**Statement.** A silicide film on single-crystal silicon has cylindrical grains of fixed radius $R$. Each grain ends in two outward spherical caps: face $s$ towards the gas and face $i$ towards the silicon. With

$$\sin\theta_j=\frac{\gamma_{gb}}{2\gamma_j},\qquad t_j=\tan\frac{\theta_j}{2},\qquad \frac{h_c}{R}=\sum_{j=s,i}\frac{t_j(3+t_j^2)}{6},$$

a film with $h<h_c$ has no continuous equilibrium. Here $\gamma_j$ is the energy per area of face $j$, $\gamma_{gb}$ that of the grain boundary, and $\theta_j$ the tilt of the cap at its rim. The premises are isotropic energies, $\gamma_{gb}<2\gamma_j$, no elastic energy, and silicon that adapts its shape freely.

**On "thickness".** $h$ is the silicide volume of a grain divided by $\pi R^2$, that is, the thickness of the flat film before grooving. It is not the height at the grain centre.

**On the smallest model.** One grain with two variables is enough: the cap heights $u_sR$ and $u_iR$, with $0\le u_j\le 1$. A cap has volume $\pi R^3u_j(3+u_j^2)/6$ and area $\pi R^2(1+u_j^2)$. Conservation of volume fixes the height $H$ of the grain boundary between the two groove roots:

$$\frac{H}{R}=\frac{h}{R}-\sum_j\frac{u_j(3+u_j^2)}{6}\ \ge 0.$$

Two grains share each boundary, so one grain carries half of its energy, $\pi RH\gamma_{gb}$. Per area $\pi R^2$ the energy is

$$e=\sum_j\gamma_j(1+u_j^2)+\gamma_{gb}\frac{H}{R}.$$

**On the groove angle.** It need not be put in by hand. From

$$\frac{\partial e}{\partial u_j}=2\gamma_ju_j-\frac{\gamma_{gb}}{2}(1+u_j^2)=0$$

follows $2u_j/(1+u_j^2)=\gamma_{gb}/(2\gamma_j)$. The left side is $\sin\theta_j$ for $u_j=\tan(\theta_j/2)$, so the root between 0 and 1 is $u_j=t_j$. This is the force balance $2\gamma_j\sin\theta_j=\gamma_{gb}$ at the groove root.

**On "cannot remain continuous".** The derivative is negative for $u_j<t_j$ and positive for $t_j<u_j\le1$. A minimum with $H>0$ therefore requires $u_j=t_j$ on both faces, which gives $H=h-h_c$. For $h<h_c$ this contradicts $H>0$. The lowest energy then lies at $H=0$, where neighbouring grains have no common face.

**On two different faces.** The pressure jump across a cap of curvature radius $R/\sin\theta_j$ is $2\gamma_j\sin\theta_j/R=\gamma_{gb}/R$, the same on both faces. With equal pressures in gas and silicon, the two caps are thus in equilibrium with each other.

**Numbers.** Take a model silicide with assumed energies $\gamma_{gb}=$ 0.6 J/m², $\gamma_s=$ 1.0 J/m² and $\gamma_i=$ 0.5 J/m², and grains of $R=$ 50 nm. The table compares the minimum of $e$, found numerically, with the general formula.

| Face | $\theta_j$ (degrees) | $u_j$ at minimum | $t_j$ | $t_j(3+t_j^2)/6$ |
|---|---|---|---|---|
| gas | 17.5 | 0.1535 | 0.1535 | 0.07737 |
| silicon | 36.9 | 0.3333 | 0.3333 | 0.1728 |

The sum is $h_c/R=$ 0.2502, so $h_c=$ 12.5 nm. A film of 20 nm keeps a boundary of height $H=$ 7.49 nm. For a film of 10 nm the formula would give $H=$ −2.51 nm, which is impossible: this film has no continuous equilibrium.

$\gamma_{gb}$ is varied in the figure, which shows $h_c$ for fixed $\gamma_s=$ 1.0 J/m², $\gamma_i=$ 0.5 J/m² and $R=$ 50 nm. The curve rises ever more steeply, and a film has no continuous equilibrium where its horizontal line lies below the curve. At the model silicide's $\gamma_{gb}$ the curve passes between the lines of the two films.

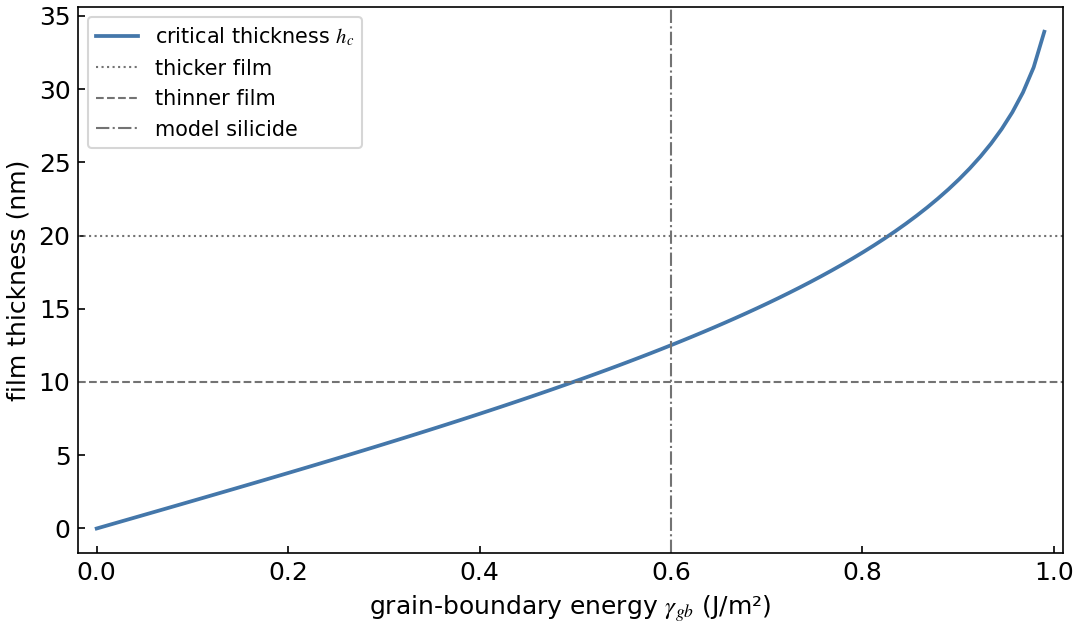

**On grain growth.** The angles do not depend on $R$, so $h_c$ is proportional to $R$. At fixed $h$ the criterion becomes a largest radius $R_c=hR/h_c$. For the thicker film $R_c=$ 79.9 nm; with larger grains it, too, has no continuous equilibrium.